# Equilibrium germanium enrichment of the growing SiGe surface

## Question

A Ge-rich film Si$_{1-x}$Ge$_x$ with $x =$ 0.7 grows at 500 °C. Exchanging a Ge atom of the layer just below the surface with a Si atom of the surface layer lowers the energy by $E_s$. Let $x_s$ be the Ge fraction of the surface layer and $x_b$ that of the layer below.

**(a)** Derive the equilibrium relation between $x_s$ and $x_b$ by minimising a free energy.

**(b)** Derive it again from the rates of atomic exchange.

**(c)** Evaluate $x_s$ for the film, with an assumed $E_s$ of 0.25 eV, and test whether the surface reaches equilibrium within the 1 s taken to grow one layer.

**(d)** State what each derivation assumes.

## Conventions

Both layers have $M$ sites, each holding one Si or one Ge atom. The surface layer contains $n$ Ge atoms and the layer below contains $m$, so that $x_s=n/M$ and $x_b=m/M$. Exchange between the layers conserves $G=n+m$, hence also

$$c=x_s+x_b=\frac{G}{M},\qquad 0<c<2 .$$

The energy $E_s$ is positive when Ge prefers the surface. The absolute temperature $T$ is the Celsius value plus 273.15 K, $k_B$ is the Boltzmann constant, and

$$K=\exp\!\left(\frac{E_s}{k_BT}\right).$$

The relation to be derived is

$$\boxed{\frac{x_s}{1-x_s}=\frac{x_b}{1-x_b}\,\exp\!\left(\frac{E_s}{k_BT}\right)}$$

## (a) First derivation: minimum of the free energy

**Energy.** One exchange of a subsurface Ge atom with a surface Si atom raises $n$ by one and lowers the energy by $E_s$. If this holds for every arrangement of the atoms, the energy depends on $n$ alone:

$$E(n)=E_0-nE_s .$$

**Number of arrangements.** The $n$ Ge atoms can be placed on the surface sites, and the $G-n$ others on the subsurface sites, in

$$\Omega(n)=\binom{M}{n}\binom{M}{G-n}$$

ways. Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$, gives for a layer of Ge fraction $x$

$$\ln\binom{M}{Mx}=-M\left[x\ln x+(1-x)\ln(1-x)\right]+O(\ln M),$$

because the terms linear in the particle numbers cancel.

**Free energy.** In the canonical ensemble the probability of finding $n$ Ge atoms at the surface is proportional to $\Omega(n)\,e^{-E(n)/k_BT}=e^{-F(n)/k_BT}$, where $F=E-k_BT\ln\Omega$. Per surface site, without the constant $E_0/M$ and to leading order in $M$,

$$f(x_s)=-E_sx_s+k_BT\left[x_s\ln x_s+(1-x_s)\ln(1-x_s)+x_b\ln x_b+(1-x_b)\ln(1-x_b)\right],$$

with $x_b=c-x_s$.

**Stationary point.** The derivative of $x\ln x+(1-x)\ln(1-x)$ is $\ln[x/(1-x)]$, and $dx_b/dx_s=-1$. Therefore

$$\frac{df}{dx_s}=-E_s+k_BT\left[\ln\frac{x_s}{1-x_s}-\ln\frac{x_b}{1-x_b}\right].$$

Setting this to zero gives

$$\ln\frac{x_s}{1-x_s}=\ln\frac{x_b}{1-x_b}+\frac{E_s}{k_BT},$$

and exponentiation gives the boxed relation.

**It is the minimum.** The second derivative is

$$\frac{d^2f}{dx_s^2}=k_BT\left[\frac{1}{x_s(1-x_s)}+\frac{1}{x_b(1-x_b)}\right]>0 .$$

At the lower end of the allowed range either $x_s\to0$ or $x_b\to1$, and $df/dx_s\to-\infty$. At the upper end either $x_s\to1$ or $x_b\to0$, and $df/dx_s\to+\infty$. The derivative increases strictly between these limits, so it vanishes once, at the minimum of $f$.

**The mean has the same value.** Outside any fixed interval around the minimum, $f$ exceeds its minimum by at least some $\Delta>0$. The probability there carries a factor $e^{-M\Delta/k_BT}$, which for $M\to\infty$ outweighs the powers of $M$ left by Stirling's formula. The distribution of $x_s$ thus contracts onto the minimum, and the mean Ge fraction obeys the same relation.

## (b) Second derivation: balance of exchange rates

**Rate constants.** Consider a surface site and a subsurface site that can exchange their atoms. Let $r_\uparrow$ be the rate at which a Ge atom below and a Si atom above change places, and $r_\downarrow$ the rate of the reverse exchange. Both pass over the same saddle point. If the barrier for the upward motion of Ge is $E_a$, the reverse exchange starts from a state lower by $E_s$ and has the barrier $E_a+E_s$. With a common attempt frequency $\nu$,

$$r_\uparrow=\nu e^{-E_a/k_BT},\qquad r_\downarrow=\nu e^{-(E_a+E_s)/k_BT},\qquad \frac{r_\uparrow}{r_\downarrow}=K .$$

**Rate equation.** Let the atoms within each layer be mixed at random, so that the occupations of the two sites are independent. The pair has Si above and Ge below with probability $(1-x_s)x_b$, and Ge above and Si below with probability $x_s(1-x_b)$. Pairs of like atoms do not change the composition. Hence, for large $M$,

$$\frac{dx_s}{dt}=R(x_s)=r_\uparrow\,x_b(1-x_s)-r_\downarrow\,x_s(1-x_b),\qquad x_b=c-x_s .$$

**Stationary state.** At $R=0$ the two flows are equal:

$$r_\uparrow\,x_b(1-x_s)=r_\downarrow\,x_s(1-x_b).$$

Division by $r_\downarrow(1-x_s)(1-x_b)$ gives

$$\frac{x_s}{1-x_s}=\frac{r_\uparrow}{r_\downarrow}\,\frac{x_b}{1-x_b}=\frac{x_b}{1-x_b}\,\exp\!\left(\frac{E_s}{k_BT}\right),$$

which is the boxed relation. The barrier $E_a$ and the frequency $\nu$ have cancelled.

**The system moves to this state.** Differentiation at fixed $c$ gives

$$-\frac{dR}{dx_s}=S(x_s)=r_\uparrow(1-x_s+x_b)+r_\downarrow(1-x_b+x_s).$$

Both brackets are non-negative and their sum is 2, so $S>0$ and $R$ decreases strictly. At the lower end of the range, where $x_s=0$ or $x_b=1$, the upward flow alone remains and $R>0$. At the upper end, where $x_s=1$ or $x_b=0$, the downward flow alone remains and $R<0$. There is therefore one stationary composition; $x_s$ rises when it lies below this value and falls when it lies above.

**Cross-check of the two derivations.** The binomial coefficients satisfy

$$(M-n)(G-n)\,\Omega(n)=(n+1)(M-G+n+1)\,\Omega(n+1).$$

Multiplying by $K^{n+1}$ and summing over $n$ gives, for averages with the canonical weights $\Omega(n)K^n$,

$$K\,\big\langle (M-n)(G-n)\big\rangle=\big\langle n(M-G+n)\big\rangle .$$

The average on the left counts pairs with Si above and Ge below, and the average on the right counts the opposite pairs; the factor $K$ is the ratio $r_\uparrow/r_\downarrow$ of their exchange rates. The canonical distribution of part (a) thus balances the flows of part (b) for every finite $M$. For $M\to\infty$ the distribution is sharp, each average becomes a product of fractions, and the boxed relation follows again.

## (c) Evaluation for the film

**Which composition is $x_b$?** Let each new layer arrive with Ge fraction $x_f$ and cover the previous surface layer, of fraction $x_s$. The two layers together hold $x_f+x_s$ Ge atoms per surface site. After exchange the upper one has the fraction $x_s$ again if growth is steady, so the lower one has

$$x_b=(x_f+x_s)-x_s=x_f .$$

With deeper layers frozen and no atoms lost to the gas, $x_b$ is the composition of the film, here 0.7.

**Surface composition.** Solving the boxed relation for $x_s$ gives

$$x_s=\frac{x_bK}{1-x_b+x_bK},\qquad 1-x_s=\frac{1-x_b}{1-x_b+x_bK}.$$

| Quantity | Value |
|---|---|
| $T$ | 773.15 K |
| $k_BT$ | 66.6 meV |
| $E_s/k_BT$ | 3.75 |
| $K$ | 42.6 |
| Ge fraction at the surface, $x_s$ | 0.9900 |
| Si fraction at the surface, $1-x_s$ | 0.00996 |
| Enrichment, $x_s-x_b$ | 0.290 |

In a Ge-rich film the enrichment is bounded by $1-x_b$, the Si fraction of the film. The effect is therefore read more clearly from the Si fraction, which falls from 0.300 in the layer below to 0.00996 at the surface. These values belong to the model with the assumed $E_s$.

The curves for positive $E_s$ lie above the line $x_s=x_b$ and meet it only at the pure compositions. They show the equilibrium surface fraction $x_s$ against $x_b$ at a fixed temperature of 500 °C, for three values of $E_s$. At the film composition, marked by the vertical line, the curve for 0.25 eV is already close to its upper limit of 1, which leaves little room for further enrichment.

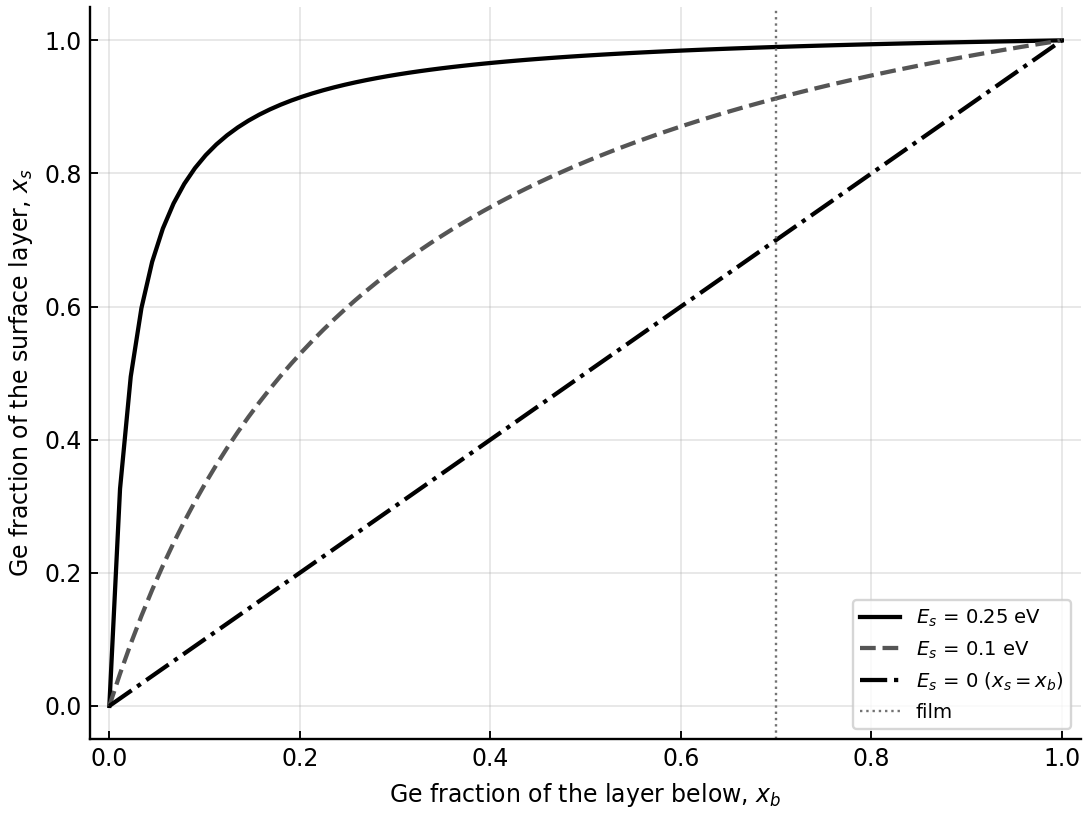

**Effect of temperature.** At fixed $x_b$, differentiation of $\ln[x_s/(1-x_s)]$ gives

$$\frac{1}{x_s(1-x_s)}\frac{dx_s}{dT}=-\frac{E_s}{k_BT^2},\qquad \frac{dx_s}{dT}=-x_s(1-x_s)\frac{E_s}{k_BT^2}.$$

Heating reduces the equilibrium enrichment. Here the slope of the decrease is 4.78 × 10⁻⁵ per kelvin.

**Is equilibrium reached during growth?** Let a new layer of fraction $x_f=x_b$ be placed at once on a surface that had the equilibrium fraction $x_s$. Write $y(t)$ for the Ge fraction of the new layer and $\delta=x_s-y$ for its distance from equilibrium. Initially $\delta_0=x_s-x_b>0$. Since $R(x_s)=0$,

$$-\frac{d\delta}{dt}=R(y)=\int_y^{x_s}S(u)\,du .$$

At fixed $c$ the slope of $S$ is $-2(r_\uparrow-r_\downarrow)$, which is negative for $E_s>0$. Throughout the integral $S$ is thus at least as large as its equilibrium value

$$\lambda=r_\uparrow(1-x_s+x_b)+r_\downarrow(1-x_b+x_s).$$

It follows that $-d\delta/dt\ge\lambda\delta$, and therefore

$$\delta(t)\le(x_s-x_b)\,e^{-\lambda t}.$$

Take an assumed barrier $E_a$ of 1.8 eV and an assumed attempt frequency $\nu$ of 10¹³ s$^{-1}$. Then $r_\uparrow$ is 18.5 s$^{-1}$ and $\lambda$ is 13.7 s$^{-1}$. After the layer time of 1 s the remaining distance $\delta$ is at most 3.3 × 10⁻⁷, which is less than one thousandth of the surface Si fraction. With these parameters a layer placed in this way comes within this distance of its equilibrium composition by the time the next one covers it.

## (d) What each derivation assumes

**Both derivations** assume:

1. Exchange takes place between two layers with equal numbers of sites, and every site is occupied by Si or Ge.
2. One energy $E_s$ describes every exchange, whatever the neighbouring atoms are.
3. The layers are large enough for their compositions to have sharp values.
4. An exchange changes no entropy other than that of arranging the atoms.

**The free-energy derivation** further assumes thermal equilibrium at a fixed temperature and fixed total composition, with all $\Omega(n)$ arrangements accessible. It needs no exchange path, barrier or attempt frequency. It gives the final composition but no time for reaching it.

**The rate derivation** further assumes thermally activated exchange, a common saddle point, equal attempt frequencies in both directions and random mixing within each layer. It needs neither Stirling's formula nor a minimum principle. In return it gives the time to reach equilibrium.

**The fourth common assumption appears differently in the two derivations.** Suppose that each upward exchange of Ge also raises the non-configurational entropy by a constant $\sigma$. In the first derivation the free energy gains the term $-nT\sigma$, so $E_s$ is replaced by $E_s+T\sigma$ and

$$\frac{x_s}{1-x_s}=\frac{x_b}{1-x_b}\,e^{\sigma/k_B}\,e^{E_s/k_BT}.$$

In the second derivation unequal attempt frequencies give the factor $\nu_\uparrow/\nu_\downarrow$ in the same place. The results agree if $\nu_\uparrow/\nu_\downarrow=e^{\sigma/k_B}$. Equal frequencies therefore correspond to $\sigma=0$.

**Fixed exchange pairs do not give the boxed relation.** Suppose that each surface atom can exchange with one fixed partner below and that no atom moves sideways. Let both layers start at random with the Ge fraction $\bar x$. A fraction $2\bar x(1-\bar x)$ of the pairs is mixed, and in equilibrium a share $K/(1+K)$ of these has Ge on top. Hence

$$x_s=\bar x^2+2\bar x(1-\bar x)\frac{K}{1+K},\qquad x_b=\bar x^2+2\bar x(1-\bar x)\frac{1}{1+K}.$$

For $K\to\infty$ the ratio of the two odds tends to

$$\frac{x_s(1-x_b)}{x_b(1-x_s)}\to\frac{(2-\bar x)(1+\bar x)}{\bar x(1-\bar x)},$$

which is finite, whereas the boxed relation requires it to equal $K$. Fixed pairs violate the accessibility premise of the first derivation and the independence premise of the second.